# The Ehrenreich–Cohen dielectric function and its optical limit

The dielectric function of a crystal follows from its band energies and wavefunctions once each electron is taken to respond to the total electrostatic potential, including the part that the electrons themselves produce. This tutorial derives that function, takes its long-wavelength limit, compares the limit with the response to a transverse light field, and evaluates the free-electron case for a model metal line.

## 1. Premises and conventions

1. The electrons have charge $-e$ and mass $m$. Without the perturbation each obeys $H_0=p^2/2m+U(\mathbf r)$, with a local, periodic, spin-independent $U$. The eigenstates are Bloch states $|n\mathbf k\rangle$ with energies $E_{n\mathbf k}$, normalised in a crystal of volume $\Omega$ with periodic boundary conditions.
2. The equilibrium occupation is the Fermi function $f_{n\mathbf k}=f(E_{n\mathbf k})$ at a temperature $T>0$. The limit $T\to0$ is taken in Section 7.
3. The ions are fixed. Electrons interact through the average electrostatic potential alone, so exchange, correlation and collisions are left out.
4. The potential is kept at the wavevector $\mathbf q$ of the applied disturbance. Its components at $\mathbf q+\mathbf G$, with $\mathbf G$ a nonzero reciprocal lattice vector, are dropped. This is the neglect of local fields.
5. The response is linear. Fields vary as $e^{-i\omega t+\eta t/\hbar}$ with a small energy $\eta>0$, so they vanish in the distant past. We write $z=\hbar\omega+i\eta$. The limits are taken in the order $\Omega\to\infty$, $q\to0$, $\eta\to0^+$.
6. For Sections 3 to 6, different bands at the same $\mathbf k$ are separated by a finite energy, and the bands are smooth and periodic in $\mathbf k$.

Sums over $\mathbf k$ cover the first Brillouin zone, and $\sigma$ labels spin. SI units are used.

## 2. The self-consistent response

Let the total potential energy of an electron be $\Phi\,e^{i\mathbf q\cdot\mathbf r}e^{-izt/\hbar}$ plus its Hermitian conjugate. In linear response the two parts act independently, so we follow the first.

**Density matrix.** Write $\rho=\rho_0+\rho_1$, where $\rho_0$ is diagonal with entries $f$. To first order, $i\hbar\,\dot\rho=[H,\rho]$ gives

$$z\rho_1=[H_0,\rho_1]+[\Phi e^{i\mathbf q\cdot\mathbf r},\rho_0].$$

Between eigenstates $a$ and $b$ this reads $z\rho_{ab}=(E_a-E_b)\rho_{ab}+\Phi\langle a|e^{i\mathbf q\cdot\mathbf r}|b\rangle(f_b-f_a)$. Hence

$$\rho_{ab}=\Phi\,\langle a|e^{i\mathbf q\cdot\mathbf r}|b\rangle\,\frac{f_b-f_a}{z+E_b-E_a}.$$

By Bloch's theorem, $e^{i\mathbf q\cdot\mathbf r}$ connects $b=(n,\mathbf k)$ to states $a=(n',\mathbf k+\mathbf q)$ of the same spin. Define

$$M_{n'n}=\langle n',\mathbf k+\mathbf q|e^{i\mathbf q\cdot\mathbf r}|n,\mathbf k\rangle .$$

**Induced density.** The number density at wavevector $\mathbf q$ has the amplitude $N_{\mathbf q}=\Omega^{-1}\,\mathrm{Tr}(\rho_1e^{-i\mathbf q\cdot\mathbf r})$. The trace supplies a second factor $M_{n'n}^*$, so

$$N_{\mathbf q}=\frac{\Phi}{\Omega}\sum_{\mathbf k\sigma nn'}|M_{n'n}|^2\,\frac{f_{n\mathbf k}-f_{n',\mathbf k+\mathbf q}}{z+E_{n\mathbf k}-E_{n',\mathbf k+\mathbf q}} .$$

**Poisson's equation.** The charge density $-eN_{\mathbf q}$ produces the potential $-eN_{\mathbf q}/(\varepsilon_0q^2)$. Multiplication by the charge $-e$ gives the induced potential energy $\Phi_{\rm ind}=e^2N_{\mathbf q}/(\varepsilon_0q^2)$.

**Dielectric function.** The longitudinal dielectric function is the ratio of external to total potential. Since $\Phi_{\rm ext}=\Phi-\Phi_{\rm ind}$,

$$\boxed{\;\varepsilon(\mathbf q,\omega)=1-\frac{e^2}{\varepsilon_0q^2\Omega}\sum_{\mathbf k\sigma nn'}|M_{n'n}|^2\,\frac{f_{n\mathbf k}-f_{n',\mathbf k+\mathbf q}}{\hbar\omega+E_{n\mathbf k}-E_{n',\mathbf k+\mathbf q}+i\eta}\;}$$

This is the Ehrenreich–Cohen formula. The sum includes spin and both orders of each pair of bands.

## 3. Matrix elements at small wavevector

The prefactor contains $1/q^2$, so the sum is needed to order $q^2$. The local potential $U$ commutes with $e^{i\mathbf q\cdot\mathbf r}$, and the kinetic energy gives

$$[H_0,e^{i\mathbf q\cdot\mathbf r}]=e^{i\mathbf q\cdot\mathbf r}\left(\frac{\hbar\,\mathbf q\cdot\mathbf p}{m}+\frac{\hbar^2q^2}{2m}\right).$$

Taking this between the two Bloch states yields

$$(E_{n',\mathbf k+\mathbf q}-E_{n\mathbf k})M_{n'n}=\langle n',\mathbf k+\mathbf q|e^{i\mathbf q\cdot\mathbf r}\Big(\frac{\hbar\,\mathbf q\cdot\mathbf p}{m}+\frac{\hbar^2q^2}{2m}\Big)|n\mathbf k\rangle .$$

**Different bands.** Let $\mathbf p_{n'n}=\langle n'\mathbf k|\mathbf p|n\mathbf k\rangle$. The energy difference on the left stays finite as $q\to0$, so with a smooth choice of phases

$$M_{n'n}=\frac{\hbar}{m}\,\frac{\mathbf q\cdot\mathbf p_{n'n}}{E_{n'\mathbf k}-E_{n\mathbf k}}+O(q^2),\qquad n'\ne n .$$

**Same band.** The operator $e^{i\mathbf q\cdot\mathbf r}$ is unitary, so completeness gives $\sum_{n'}|M_{n'n}|^2=1$. Every term with $n'\neq n$ is of order $q^2$, and therefore $|M_{nn}|^2=1-O(q^2)$.

## 4. Optical limit of the longitudinal function

**Intraband part.** Let $\Delta=E_{n,\mathbf k+\mathbf q}-E_{n\mathbf k}=\hbar\mathbf q\cdot\mathbf v_n+O(q^2)$, with the band velocity $\mathbf v_n=\hbar^{-1}\nabla_{\mathbf k}E_{n\mathbf k}$. Expand at fixed $z$:

$$\frac1{z-\Delta}=\frac1z+\frac{\Delta}{z^2}+O(q^2).$$

The difference $f_{n\mathbf k}-f_{n,\mathbf k+\mathbf q}$ is itself of order $q$, which settles each contribution:

- The term $1/z$ with $|M_{nn}|^2$ replaced by 1 vanishes, because $\sum_{\mathbf k}f_{n\mathbf k}=\sum_{\mathbf k}f_{n,\mathbf k+\mathbf q}$ in a periodic zone.
- The correction to $|M_{nn}|^2$ contributes at order $q^3$, and so does the remainder of the expansion. Both vanish after division by $q^2$.
- The term $\Delta/z^2$ remains. Since $f_{n\mathbf k}-f_{n,\mathbf k+\mathbf q}=(-\partial f/\partial E)\,\hbar\mathbf q\cdot\mathbf v_n+O(q^2)$, it gives $\sum(-\partial f/\partial E)(\hbar\mathbf q\cdot\mathbf v_n)^2/z^2$.

With $\hat{\mathbf q}=\mathbf q/q$, the intraband part of $\varepsilon$ is thus $-\hbar^2\omega_p^2/z^2$, where

$$\omega_p^2=\frac{e^2}{\varepsilon_0\Omega}\sum_{\mathbf k\sigma n}\left(-\frac{\partial f}{\partial E}\right)(\hat{\mathbf q}\cdot\mathbf v_n)^2 .$$

For $\omega\ne0$ and $\eta\to0^+$ it becomes $-\omega_p^2/\omega^2$. This is the Drude term $-\omega_p^2/[\omega(\omega+i\gamma)]$ with its scattering rate $\gamma$ taken to zero, in accordance with the premise of no collisions.

**Interband part.** Here $|M_{n'n}|^2$ already supplies the factor $q^2$. Everything else may be taken at $q=0$:

$$\varepsilon_{\rm inter}=-\frac{e^2\hbar^2}{\varepsilon_0m^2\Omega}\sum_{\mathbf k\sigma}\sum_{n\ne n'}\frac{|\hat{\mathbf q}\cdot\mathbf p_{n'n}|^2}{(E_{n'\mathbf k}-E_{n\mathbf k})^2}\,\frac{f_{n\mathbf k}-f_{n'\mathbf k}}{z+E_{n\mathbf k}-E_{n'\mathbf k}} .$$

The optical limit is therefore

$$\boxed{\;\varepsilon(\hat{\mathbf q},\omega)=1-\frac{\hbar^2\omega_p^2}{z^2}+\varepsilon_{\rm inter}(\hat{\mathbf q},\omega)\;}$$

## 5. The golden-rule form of interband absorption

For $\eta\to0^+$, $\mathrm{Im}\,(x+i\eta)^{-1}\to-\pi\delta(x)$. The delta function sets $E_{n'\mathbf k}-E_{n\mathbf k}=\hbar\omega$, so for $\omega>0$

$$\mathrm{Im}\,\varepsilon_{\rm inter}=\frac{\pi e^2}{\varepsilon_0m^2\omega^2\Omega}\sum_{\mathbf k\sigma}\sum_{n\ne n'}|\hat{\mathbf q}\cdot\mathbf p_{n'n}|^2(f_{n\mathbf k}-f_{n'\mathbf k})\,\delta(E_{n'\mathbf k}-E_{n\mathbf k}-\hbar\omega).$$

Now compute absorption from a uniform light field $\hat{\mathbf e}\,\mathcal E_0\cos\omega t$. In the gauge with zero scalar potential, $\mathbf E=-\partial\mathbf A/\partial t$ gives $\mathbf A=-\hat{\mathbf e}(\mathcal E_0/\omega)\sin\omega t$. The linear coupling is $(e/m)\mathbf A\cdot\mathbf p$, and its part varying as $e^{-i\omega t}$ has a matrix element of magnitude $(e\mathcal E_0/2m\omega)|\hat{\mathbf e}\cdot\mathbf p_{n'n}|$. Fermi's golden rule gives the upward rate

$$w_{n\to n'}=\frac{2\pi}{\hbar}\left(\frac{e\mathcal E_0}{2m\omega}\right)^2|\hat{\mathbf e}\cdot\mathbf p_{n'n}|^2\,\delta(E_{n'\mathbf k}-E_{n\mathbf k}-\hbar\omega).$$

Absorption carries the weight $f_n(1-f_{n'})$ and stimulated emission $f_{n'}(1-f_n)$. Their difference is $f_n-f_{n'}$. Equating the net absorbed power per volume, $\hbar\omega\,\Omega^{-1}\sum w_{n\to n'}(f_n-f_{n'})$, to the mean dissipation $\tfrac12\omega\varepsilon_0\,\mathrm{Im}\,\varepsilon\,\mathcal E_0^2$ reproduces the formula above with $\hat{\mathbf q}$ replaced by $\hat{\mathbf e}$.

## 6. The complete transverse function

Absorption fixes the imaginary part at $\omega>0$. To compare the complete functions, we calculate the current caused by a uniform vector potential $\hat{\mathbf e}A\,e^{-izt/\hbar}$.

**Current.** The velocity operator is $(\mathbf p+e\mathbf A)/m$. Its second term gives a current proportional to the electron number $\sum_b f_b$. The first requires $\rho_1$ of Section 2, with $\Phi e^{i\mathbf q\cdot\mathbf r}$ replaced by $(e/m)A\,\hat{\mathbf e}\cdot\mathbf p$. Along $\hat{\mathbf e}$,

$$\frac JA=-\frac{e^2}{m\Omega}\sum_bf_b-\frac{e^2}{m^2\Omega}\sum_{a\ne b}|\hat{\mathbf e}\cdot\mathbf p_{ab}|^2\frac{f_b-f_a}{z-D_{ab}},\qquad D_{ab}=E_a-E_b .$$

Here $a$ and $b$ share $\mathbf k$ and spin. Diagonal terms drop out because their $f_b-f_a$ is zero. With $E=i(z/\hbar)A$, and $J=-i(z/\hbar)P$ for the polarisation $P$, the dielectric function is

$$\varepsilon_T=1+\frac{P}{\varepsilon_0E}=1+\frac{\hbar^2}{\varepsilon_0z^2}\frac JA .$$

**Partial fractions.** For each pair, use

$$\frac1{z^2(z-D)}=\frac1{D^2(z-D)}-\frac1{z^2D}-\frac1{zD^2}.$$

The first term reproduces $\varepsilon_{\rm inter}$ with $\hat{\mathbf q}\to\hat{\mathbf e}$. The third changes sign when $a$ and $b$ are exchanged, so it sums to zero. The second joins the term proportional to the electron number, and together they give $-\hbar^2e^2C/(\varepsilon_0\Omega z^2)$ with

$$C=\sum_b\frac{f_b}{m}-\frac1{m^2}\sum_{a\ne b}|\hat{\mathbf e}\cdot\mathbf p_{ab}|^2\frac{f_b-f_a}{E_a-E_b}
=\sum_bf_b\left[\frac1m+\frac2{m^2}\sum_{a\ne b}\frac{|\hat{\mathbf e}\cdot\mathbf p_{ab}|^2}{E_b-E_a}\right].$$

The last form follows by exchanging the labels in the term with $f_a$.

**Effective-mass theorem.** Second-order $\mathbf k\cdot\mathbf p$ perturbation theory for nondegenerate bands identifies the bracket as $\hbar^{-2}\partial^2E_b/\partial k_e^2$, where $k_e=\hat{\mathbf e}\cdot\mathbf k$. Integration by parts over the periodic zone then gives

$$C=\frac1{\hbar^2}\sum_bf_b\frac{\partial^2E_b}{\partial k_e^2}=\sum_b\left(-\frac{\partial f}{\partial E}\right)(\hat{\mathbf e}\cdot\mathbf v_b)^2 .$$

Thus $e^2C/(\varepsilon_0\Omega)$ is the $\omega_p^2$ of Section 4 with $\hat{\mathbf q}\to\hat{\mathbf e}$. The longitudinal and transverse expressions agree completely when their field directions are the same.

**Cubic crystals.** Both expressions have the form $\sum_{ij}e_ie_jT_{ij}$ with one symmetric tensor $T$. The cubic point groups contain half-turns about the cube axes, which force the off-diagonal elements to vanish. They also contain threefold rotations about the cube diagonals, which make the diagonal elements equal. Hence $T_{ij}=\varepsilon(\omega)\delta_{ij}$. The direction drops out, and

$$\boxed{\;\lim_{q\to0}\varepsilon_L(\mathbf q,\omega)=\varepsilon_T(\omega)=\varepsilon(\omega)\quad\text{(cubic crystal)}\;}$$

## 7. Free electrons: the Lindhard function

Now set $U=0$. The states are plane waves, labelled by an unrestricted wavevector $\mathbf k$ with $E_{\mathbf k}=\hbar^2k^2/2m$. Because $e^{i\mathbf q\cdot\mathbf r}|\mathbf k\rangle=|\mathbf k+\mathbf q\rangle$, each initial state has one final state, with $|M|^2=1$. The formula of Section 2, which did not need separated bands, becomes the Lindhard function

$$\varepsilon(q,\omega)=1-\frac{e^2}{\varepsilon_0q^2\Omega}\sum_{\mathbf k\sigma}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{z+E_{\mathbf k}-E_{\mathbf k+\mathbf q}} .$$

**One occupation factor.** In the term with $f_{\mathbf k+\mathbf q}$ substitute $\mathbf k\to-\mathbf k-\mathbf q$. With $D=E_{\mathbf k+\mathbf q}-E_{\mathbf k}$ the sum becomes

$$\sum_{\mathbf k\sigma}f_{\mathbf k}\left[\frac1{z-D}-\frac1{z+D}\right].$$

**Scaled variables.** At $T\to0$ the states with $k<k_F$ are filled. Counting them gives $k_F=(3\pi^2n)^{1/3}$ for electron density $n$. Define

$$E_F=\frac{\hbar^2k_F^2}{2m},\quad s=\frac q{k_F},\quad w=\frac{z}{2E_F},\quad a_\pm=\frac ws\pm\frac s2 .$$

Let $\boldsymbol\kappa=\mathbf k/k_F$ and let $t$ be its component along $\mathbf q$. Then $D=2E_F(st+s^2/2)$. Replacing $t$ by $-t$ in the second fraction gives

$$\frac1\Omega\sum_{\mathbf k\sigma}f_{\mathbf k}\left[\frac1{z-D}-\frac1{z+D}\right]=\frac{k_F^3}{4\pi^2E_Fs}\,[I(a_-)-I(a_+)],$$

where $I(a)=(2\pi)^{-1}\int_{\kappa<1}d^3\kappa/(a-t)$. A slice of the unit sphere at height $t$ has area $\pi(1-t^2)$. Using $1-t^2=(1-a^2)+(a-t)(a+t)$,

$$I(a)=\frac12\int_{-1}^1\frac{1-t^2}{a-t}\,dt=a+\frac{1-a^2}2\ln\frac{a+1}{a-1}.$$

The logarithm is the principal one for $\mathrm{Im}\,a>0$, and real $a$ is approached from above.

**Closed form.** Let $\omega_p^2=ne^2/(\varepsilon_0m)$, which is the result of Section 6 with $\partial^2E/\partial k_e^2=\hbar^2/m$. Then $(\hbar\omega_p)^2=2E_Fe^2k_F/(3\pi^2\varepsilon_0)$, and

$$\boxed{\;\varepsilon(q,\omega)=1-\frac{3(\hbar\omega_p)^2}{8E_F^2s^3}\,[I(a_-)-I(a_+)]\;}$$

**Small wavevector.** At fixed $\omega>0$, both $a_\pm$ grow as $q\to0$. Expanding the integrand gives $I(a)=2/(3a)+2/(15a^3)+O(a^{-5})$. Therefore

$$I(a_-)-I(a_+)=\frac{2s^3}{3w^2}\left[1+\frac{3s^2}{5w^2}+O(s^4)\right].$$

With the Fermi velocity $v_F=\hbar k_F/m$, for which $s/w=v_Fq/\omega$,

$$\varepsilon(q,\omega)=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac35\left(\frac{v_Fq}{\omega}\right)^2+O(q^4)\right].$$

At $q=0$ the collisionless Drude result remains. The interband part is absent, because $\mathbf p$ has no matrix elements between different plane waves.

## 8. Numerical illustration: a model metal line

Consider the interior of a metal line, modelled as a uniform free-electron gas at $T\to0$ with an assumed density $n=$ 5 × 10²² cm$^{-3}$. The disturbance has $\hbar\omega=$ 5 eV and $q=$ 1 nm$^{-1}$.

The density, $\hbar\omega$ and $q$ together fix the following parameters:

| Quantity | Value |
|---|---|
| $k_F$ | 11.4 nm$^{-1}$ |
| $E_F$ | 4.95 eV |
| $\hbar\omega_p$ | 8.30 eV |
| $s=q/k_F$ | 0.0877 |
| $w=\hbar\omega/2E_F$ | 0.505 |
| $a_-$ | 5.71 |
| $a_+$ | 5.80 |

Both $a_-$ and $a_+$ exceed 1. The logarithms are then real, and the model has no absorption at this $q$ and $\omega$. The three levels of the calculation give:

| Expression | $\varepsilon$ |
|---|---|
| Closed Lindhard form | −1.809 |
| Expansion through $q^2$ | −1.808 |
| Optical limit $1-\omega_p^2/\omega^2$ | −1.758 |

The value is negative because $\hbar\omega$ lies below $\hbar\omega_p$, and the finite wavevector makes it more negative. The relative correction to the Drude term, $\tfrac35(v_Fq/\omega)^2$, is 0.0181. For a longitudinal field with the wavevector $q=\omega/c$ of light in vacuum, the same correction is $\tfrac35(v_F/c)^2=$ 1.16 × 10⁻⁵. In this model the optical limit therefore replaces the Lindhard function at that wavevector with a relative change of the Drude term below 1.00 × 10⁻⁴.

The wavevector $q$ is varied in the plot for the three expressions of the table, with $\hbar\omega=$ 5 eV and $n=$ 5 × 10²² cm$^{-3}$ held fixed. At small $q$ the closed Lindhard form and the expansion both join the optical limit. As $q$ grows, both become more negative, and the Lindhard form falls increasingly below the expansion.

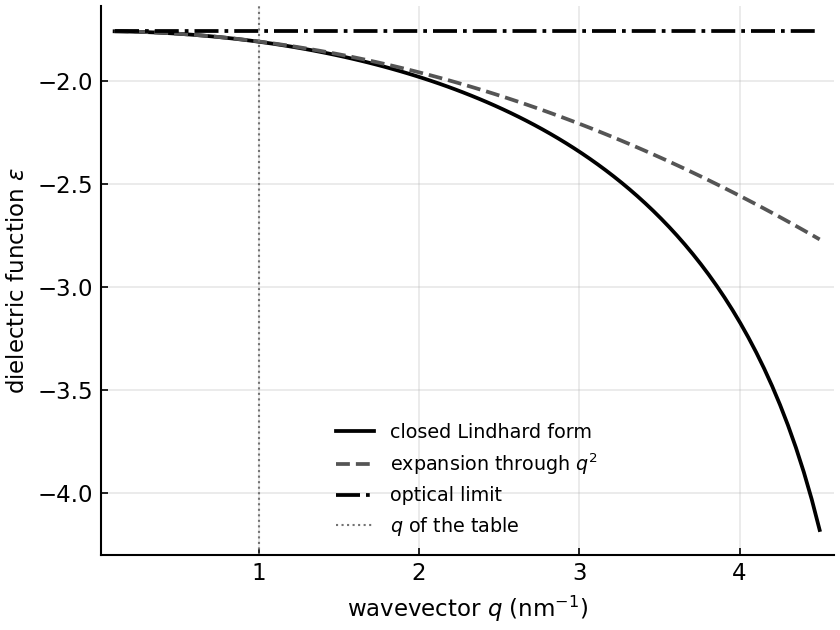

